# Seasoning wafers needed after a chamber clean

## Conventions

- A remote plasma clean leaves releasable fluorine on the chamber wall. Silicon nitride is then deposited on one wafer after another.
- Wafer $n=0$ is the first wafer after the clean. Wafer $n$ is preceded by $n$ seasoning wafers.
- $\sigma$: releasable fluorine atoms per wall area. $\sigma_n$: its value when deposition on wafer $n$ starts.
- $C_n$: fluorine atoms per film volume on wafer $n$, averaged over the film.
- $t$ runs from $0$ to $\tau$ within each deposition. $\ln$ is the natural logarithm. $\lceil x\rceil$ is the smallest integer not below $x$, and $\lfloor x\rfloor$ the largest integer not above $x$.

## Premises

**P1. Wall balance.** During deposition, fluorine leaves the releasable pool by release into the gas (rate constant $k_r>0$) and by burial under the growing wall coating (rate constant $k_b\ge 0$). The wall interior resupplies the pool at a constant rate $S\ge 0$ per area:
$$\frac{d\sigma}{dt}=S-k\sigma,\qquad k=k_r+k_b .$$

**P2. Identical cycles.** Seasoning and product wafers run the same recipe with the same $\tau>0$, $k_r$, $k_b$ and $S$. Between depositions $\sigma$ does not change, and no further clean interrupts the sequence.

**P3. Film uptake.** A fixed fraction $f>0$ of the released atoms enters the wafer film; the rest is pumped away. The film has no other fluorine source. Wall area $A_w$, film area $A_f$ and film thickness $d$ are the same for every wafer.

**P4. Criterion.** With $C_\infty$ the steady film content, a product wafer is acceptable if $|C_n-C_\infty|\le\delta_{\rm tol}$, where $\delta_{\rm tol}>0$.

## Step 1: the wall relaxes geometrically

Setting $d\sigma/dt=0$ gives the steady wall density $\sigma_\infty=S/k$. Define the deviation $u=\sigma-\sigma_\infty$. Since $S=k\sigma_\infty$,
$$\frac{du}{dt}=k\sigma_\infty-k\sigma=-ku .$$

Multiply by $e^{kt}$ and collect terms:
$$\frac{d}{dt}\left(u\,e^{kt}\right)=0\quad\Rightarrow\quad u(t)=u(0)\,e^{-kt}.$$

Deposition on wafer $n$ starts at $u(0)=u_n$. By P2, the deviation at its end is the starting deviation for the next wafer:
$$u_{n+1}=a\,u_n,\qquad a=e^{-k\tau}.$$

Because $k\tau>0$, $0<a<1$. Applying the relation $n$ times gives
$$u_n=a^n u_0 .$$

## Step 2: the film content follows the wall

Fluorine is released at the rate $A_wk_r\sigma$. By P3, the film on wafer $n$ collects the fraction $f$ of this in a volume $A_fd$:
$$C_n=G\int_0^\tau\sigma\,dt,\qquad G=\frac{fA_wk_r}{A_fd}.$$

Insert $\sigma=\sigma_\infty+u_ne^{-kt}$ and integrate:
$$C_n=G\sigma_\infty\tau+\frac{G(1-a)}{k}\,u_n .$$

As $n\to\infty$, $u_n\to0$, so the steady content is $C_\infty=G\sigma_\infty\tau$. The process drift is therefore
$$\delta_n\equiv C_n-C_\infty=\frac{G(1-a)}{k}\,u_n .$$

The prefactor does not depend on $n$, hence
$$\boxed{\delta_n=a^n\delta_0},\qquad \delta_0=\frac{G(1-a)}{k}\,(\sigma_0-\sigma_\infty).$$

This step needs the proportionality between $\delta_n$ and $u_n$, not just linear wall relaxation. If the response were instead $\delta_n=b\,u_n^2$ with constant $b$, the same wall would give $\delta_n=a^{2n}\delta_0$.

## Step 3: the smallest sufficient number

Let $N$ be the smallest integer $n\ge0$ that satisfies P4. First take $\delta_0\ne0$. The condition is
$$|\delta_0|\,a^n\le\delta_{\rm tol}.$$

Both sides are positive and the logarithm is increasing, so this is equivalent to
$$n\ln a\le\ln\frac{\delta_{\rm tol}}{|\delta_0|}.$$

Multiply by $-1$, which reverses the inequality, and divide by $\ln(1/a)>0$, which keeps it:
$$n\ge x,\qquad x=\frac{\ln\left(|\delta_0|/\delta_{\rm tol}\right)}{\ln(1/a)} .$$

The smallest integer satisfying this is $\lceil x\rceil$. A number of wafers cannot be negative, so
$$\boxed{N=\max\left(0,\left\lceil\frac{\ln\left(|\delta_0|/\delta_{\rm tol}\right)}{\ln(1/a)}\right\rceil\right)}$$

For $\delta_0=0$ every wafer meets P4, and $N=0$.

**Later wafers.** For $n\ge N$, $|\delta_n|=a^{n-N}|\delta_N|\le|\delta_N|\le\delta_{\rm tol}$. Once the criterion is met, it stays met under P2.

**Start within tolerance.** If $0<|\delta_0|\le\delta_{\rm tol}$, then $x\le0$ and $N=0$. The maximum matters here: for $|\delta_0|\le a\,\delta_{\rm tol}$ the ceiling alone would be negative.

**Strict criterion.** If $|\delta_n|<\delta_{\rm tol}$ is demanded instead, the condition becomes $n>x$, and the smallest number is $\max(0,\lfloor x\rfloor+1)$. The two counts differ when $x$ is a nonnegative integer.

## Step 4: consequences for planning

**Cost of a tighter tolerance.** Replacing $\delta_{\rm tol}$ by $a\,\delta_{\rm tol}$ raises $x$ by
$$\frac{\ln(1/a)}{\ln(1/a)}=1 .$$
For $|\delta_0|\ge\delta_{\rm tol}$ this adds one seasoning wafer.

**Parameters from three wafers.** Let $C_0$, $C_1$ and $C_2$ be error-free readings with $\delta_0\ne0$. Step 2 gives
$$C_1-C_0=-(1-a)\delta_0,\qquad C_2-C_1=-a(1-a)\delta_0 .$$
Division and rearrangement yield
$$a=\frac{C_2-C_1}{C_1-C_0},\qquad \delta_0=\frac{C_0-C_1}{1-a}.$$
The steady content then follows as $C_\infty=C_0-\delta_0$.

**Bounded parameters.** Suppose it is known only that $|\delta_0|\le D$ and $a\le a_+<1$, with $D>\delta_{\rm tol}$. Then $|\delta_0|a^n\le D\,a_+^n$, so
$$n=\left\lceil\frac{\ln(D/\delta_{\rm tol})}{\ln(1/a_+)}\right\rceil$$
wafers suffice for every allowed pair of parameters.

## Numerical illustration: fluorine in a nitride film

**Recipe and specification.** A model nitride film of thickness $d=$ 100 nm is deposited in $\tau=$ 100 s. The permitted drift is $\delta_{\rm tol}=$ 2 × 10¹⁷ cm$^{-3}$.

**Assumed model parameters.**

| Quantity | Assumed value |
|---|---|
| Release constant $k_r$ | 0.001 s$^{-1}$ |
| Burial constant $k_b$ | 0.003 s$^{-1}$ |
| Resupply $S$ | 4 × 10¹¹ cm$^{-2}$ s$^{-1}$ |
| Wall density after the clean $\sigma_0$ | 2 × 10¹⁵ cm$^{-2}$ |
| Captured fraction $f$ | 0.1 |
| Area ratio $A_w/A_f$ | 5 |

**Wall.** The total rate constant is $k=$ 0.00400 s$^{-1}$. It gives $a=e^{-k\tau}=$ 0.670 and $\sigma_\infty=S/k=$ 1.00 × 10¹⁴ cm$^{-2}$.

**Film.** The steady content is $C_\infty=$ 5.00 × 10¹⁷ cm$^{-3}$. The first wafer after the clean exceeds it by $\delta_0=$ 7.83 × 10¹⁸ cm$^{-3}$.

**Count.** The unrounded number is $x=$ 9.17, so $N=$ 10 seasoning wafers are needed.

**Check on both sides of the threshold.**

| Preceding seasoning wafers | Drift in cm$^{-3}$ | Within tolerance |
|---|---|---|
| 9 | 2.14 × 10¹⁷ | no |
| 10 | 1.43 × 10¹⁷ | yes |

In this model, the first product wafer is the one deposited after 10 seasoning wafers. Its film contains 6.43 × 10¹⁷ fluorine atoms per cm$^3$.

The drift falls along a straight line on the logarithmic scale, and the first wafer below the tolerance is the one at $n=N=$ 10. The points are the drifts $\delta_n$ of successive wafers, and the line continues $a^n\delta_0$ to non-integer $n$. Held fixed are $a=$ 0.670, $\delta_0=$ 7.83 × 10¹⁸ cm$^{-3}$ and $\delta_{\rm tol}=$ 2 × 10¹⁷ cm$^{-3}$.

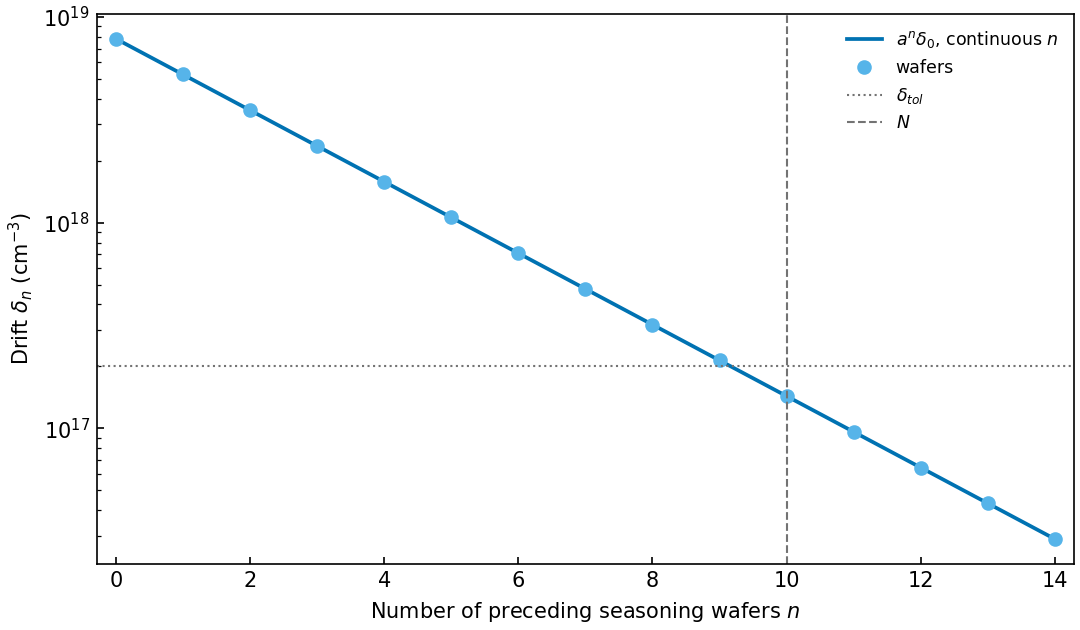

